Three-body phase space and the Dalitz plot: limits and scaling

1. Dimensions

A particle of mass M decays at rest into three particles with masses mᵢ, energies Eᵢ and momenta pᵢ. Set ħ = c = 1 and e² = 4πα, and normalise states to 2E particles per unit volume. Let |A|² be the squared invariant amplitude, averaged over initial and summed over final spins. The golden rule reads

dΓ = S|A|² dΦ/(2M),
dΦ = (2π)⁴ δ(M − ΣEᵢ) δ³(Σpᵢ) Π d³pᵢ/[(2π)³2Eᵢ].

We integrate over all of phase space, so S = 1 for distinct particles and S = 1/2 for one identical pair.

Predict: what is the dimension of A, and on how many variables does |A|² depend?

Each particle contributes energy² and the delta functions energy⁻⁴. Hence Φ is an energy² and A is dimensionless. Nine momentum components less four constraints leave five variables. Three are orientation angles, which drop out of the unpolarised |A|² by rotational invariance. Two remain.

2. The flat measure

Remove p₃ with the momentum delta function. From here on pᵢ denotes a magnitude, and θ is the angle between momenta 1 and 2. Integrating over orientations gives

d³p₁ d³p₂ → 8π² p₁E₁ p₂E₂ dE₁ dE₂ d cos θ.

Predict: which energy factors survive the integral over cos θ?

None survive. From E₃² = m₃² + p₁² + p₂² + 2p₁p₂ cos θ follows p₁p₂ d cos θ = E₃ dE₃. The energy delta function removes dE₃, the product E₁E₂E₃ cancels, and

dΦ = dE₁ dE₂/(32π³).

Let sᵢⱼ be the squared invariant mass of the pair ij. Then s₂₃ = M² + m₁² − 2ME₁, and likewise for the other pairs. Since ΣEᵢ = M,

s₁₂ + s₂₃ + s₁₃ = M² + m₁² + m₂² + m₃².

The Jacobian is ds₁₂ ds₂₃ = 4M² dE₁ dE₂, so

dΓ = S|A|² dE₁ dE₂/(64π³M) = S|A|² ds₁₂ ds₂₃/(256π³M³).   (1)

The density of decays in either plane, the Dalitz plot, is therefore proportional to |A|². The allowed region is |cos θ| ≤ 1. On its boundary momenta 1 and 2 are collinear, and momentum conservation puts the third on the same line.

3. Two photons and a massive body

Let particles 1 and 2 be photons of energies ω₁ and ω₂, and put m₃ = m. Define

W = (M² − m²)/(2M),  r = 2W/M = 1 − m²/M²,
x = ω₁/W,  y = ω₂/W,  u = (1 − cos θ)/2.

The mass-shell condition of the third body, m² = M² − 2M(ω₁ + ω₂) + 4ω₁ω₂u, becomes

y = (1 − x)/(1 − rxu).   (2)

Thus W is the largest photon energy, and the single parameter r fixes the shape of the plot. Parallel photons (u = 0) lie on the line y = 1 − x, antiparallel photons (u = 1) on the curve y = (1 − x)/(1 − rx). The area between the two is

D(r) = ∫₀¹ rx(1 − x)/(1 − rx) dx = 1/r − 1/2 + (1 − r) ln(1 − r)/r²,

and Φ = W²D/(32π³).

Predict: dimensional analysis suggests Φ ∝ W². Does that hold at both ends of the range of r?

Light third body. With η = m²/M² ≪ 1,

D = 1/2 + η(1 + ln η) + O(η² ln η).

The region fills the triangle x ≤ 1, y ≤ 1, x + y ≥ 1. Here Φ → W²/(64π³) = M²/(256π³), and the leading mass correction is negative and carries a logarithm.

Heavy third body. Expanding the integrand gives D = Σ rⁿ/[(n + 1)(n + 2)], summed over n ≥ 1, so

Φ = [W³/(96π³M)] [1 + r/2 + O(r²)].

An extra factor W/M appears because the region collapses to a strip. With Δ = M − m, the sum ω₁ + ω₂ runs from W, for parallel photons, to Δ, for a third body left at rest. The width of the strip in this sum is the recoil energy Δ − W = Δ²/(2M).

The strip still contains every opening angle. At fixed x, equation (2) gives

dy = rx(1 − x) [1 + 2rxu + O(r²)] du.   (3)

For constant |A|² and r → 0, the decays are uniform in cos θ and have the normalised spectrum 6x(1 − x). The first correction favours antiparallel photons.

Crossover. The series shows that D increases with r. Define the crossover as the point where half the triangle is filled, D = 1/4. It lies at r = 0.805, or m/M = 0.442.

4. Hydrogen, 2s → 1s

Now M and m are the masses of the atom in its 2s and 1s states. Take the Schrödinger Coulomb model with reduced mass μ, radius a = 1/(μα) and Δ = 3μα²/8, in which 2s and 2p are degenerate and spins are spectators. Treat the electric dipole coupling in second order, which presumes Wa ≪ 1. Work to leading order in r, so that W = Δ and y = 1 − x.

Predict: Φ falls as 1/M and the golden rule supplies another 1/M. Does an infinitely heavy atom stop decaying?

It still decays, because the normalisation of the two atomic states puts a factor 2M into A. Each photon's electric field supplies a factor ω, and the angular integral between s states gives 1/3. For linear polarisations ε₁ and ε₂, up to a phase,

A = 2M e² ω₁ω₂ (ε₁·ε₂) a²Q(x)/(3μα²),
Q(x) = g(x) + g(1 − x).

The two terms are the two orders of emission. With ρ the radius in units of a, and energies in units of μα²,

g(x) = ∫₀^∞ ρu₁ (h + κ²/2)⁻¹ ρu₂ dρ,  κ = √(1 + 3x)/2.

Here h = −(1/2)d²/dρ² + 1/ρ² − 1/ρ is the p-wave Hamiltonian. The 1s and 2s radial functions are u₁ = 2ρ exp(−ρ) and u₂ = ρ(1 − ρ/2) exp(−ρ/2)/√2.

The polarisation sum of (ε₁·ε₂)² is 1 + cos²θ. At fixed x the Dalitz density is therefore twice as high on the collinear edges as at right angles. This factor integrates over u to 4/3. Inserting (3) into (1) with S = 1/2 cancels M:

dΓ/dx = [4/(27π)] (3/8)⁷ μα⁸ f(x),  f = x³(1 − x)³Q².   (4)

The scaling is Γ ∝ α²W(Wa)⁴, with one factor α(Wa)² per photon. For a fixed nucleus of charge Z, energies scale as Z² and a as 1/Z, so Γ ∝ Z⁶ under the same premises.

To evaluate g, use the Laguerre basis φₙ = ρ² exp(−κρ) Lₙ⁽³⁾(2κρ), n ≥ 0. With Nₙ = (n + 1)(n + 2)(n + 3), it obeys

(h + κ²/2)φₙ = [(n + 2)κ − 1]φₙ/ρ,
∫ φₙφₖ dρ/ρ = δₙₖNₙ/(2κ)⁴.

Expanding in this basis gives

g = Σ (2κ)⁴BₙCₙ/(Nₙ[(n + 2)κ − 1]),   (5)

where Bₙ = ∫ φₙρu₁ dρ and Cₙ = ∫ φₙρu₂ dρ. Both follow from the Laplace transform of ρ³Lₙ⁽³⁾(2κρ), which is Jₙ(t) = Nₙ(t − 2κ)ⁿ/tⁿ⁺⁴:

Bₙ = −2Jₙ′ at t = κ + 1,
Cₙ = −(Jₙ′ + Jₙ″/2)/√2 at t = κ + 1/2.

5. Soft and hard photons

Predict: does f start as x³, as its prefactor suggests?

As x → 0, κ → 1/2 and the n = 0 denominator in (5) vanishes. This pole is the degenerate 2p state. At κ = 1/2 the terms with n > 2 vanish, and at κ = 1 those with n > 1 vanish, so both limits are finite sums. With G = −4√2 (4/3)⁴,

g(x) = G[1/x − 25/12 + O(x)],  g(1) = 7G/12.

Hence Q = (G/x)[1 − 3x/2 + O(x²)], and

f = G²x[1 − 6x + O(x²)].

The spectrum starts linearly. By the symmetry x ↔ 1 − x, the hard end is the mirror image of the soft end.

If a model shift δ ≪ W raises the 2p level alone, the pole becomes 1/(x + δ/W). For x ≪ 1 the spectrum is then proportional to x³/(x + δ/W)², which crosses from cubic to linear at ω₁ = δ.

6. Numbers for the Coulomb model

The electron and proton masses give M = 938.8 MeV and Δ = 10.2 eV. The two expansion parameters are r = 2.17 × 10⁻⁸ and Wa = 3α/8 = 0.00274. The atom thus lies far on the heavy side of the crossover. Its strip is 5.54 × 10⁻⁸ eV wide and fills a fraction 2D = 7.24 × 10⁻⁹ of the triangle.

Summing (5) through n = 7 gives ∫₀¹ f dx = 26.8. Equation (4) then yields

Γ = 8.22 s⁻¹,  1/Γ = 0.122 s.

Define the soft-photon crossover as the point where f has fallen to half its asymptote G²x. It lies at x = 0.159, a photon energy of 1.62 eV.

Predict: is the normalised spectrum at x = 1/2 higher or lower than the phase-space value 3/2?

It is lower, at 1.29. Since the measure in (1) is flat, this difference comes from the variation of |A|² along the strip.

The plot below shows the normalised spectrum from (4) and the phase-space spectrum 6x(1 − x), both to leading order in r, with the soft-photon crossover marked at x = 0.159. Both vanish linearly at the ends, but the hydrogen spectrum rises more steeply and is flatter in the middle. The 2p pole cancels the soft photon's factor ω in A, and the remaining weight x²(1 − x)²Q² is larger at the ends of the strip than at its centre.

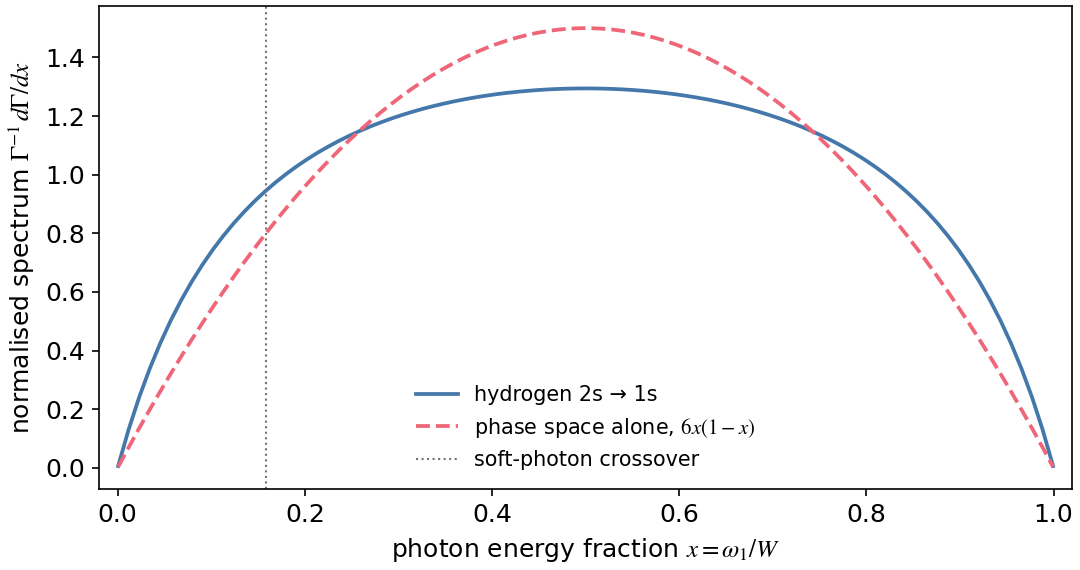

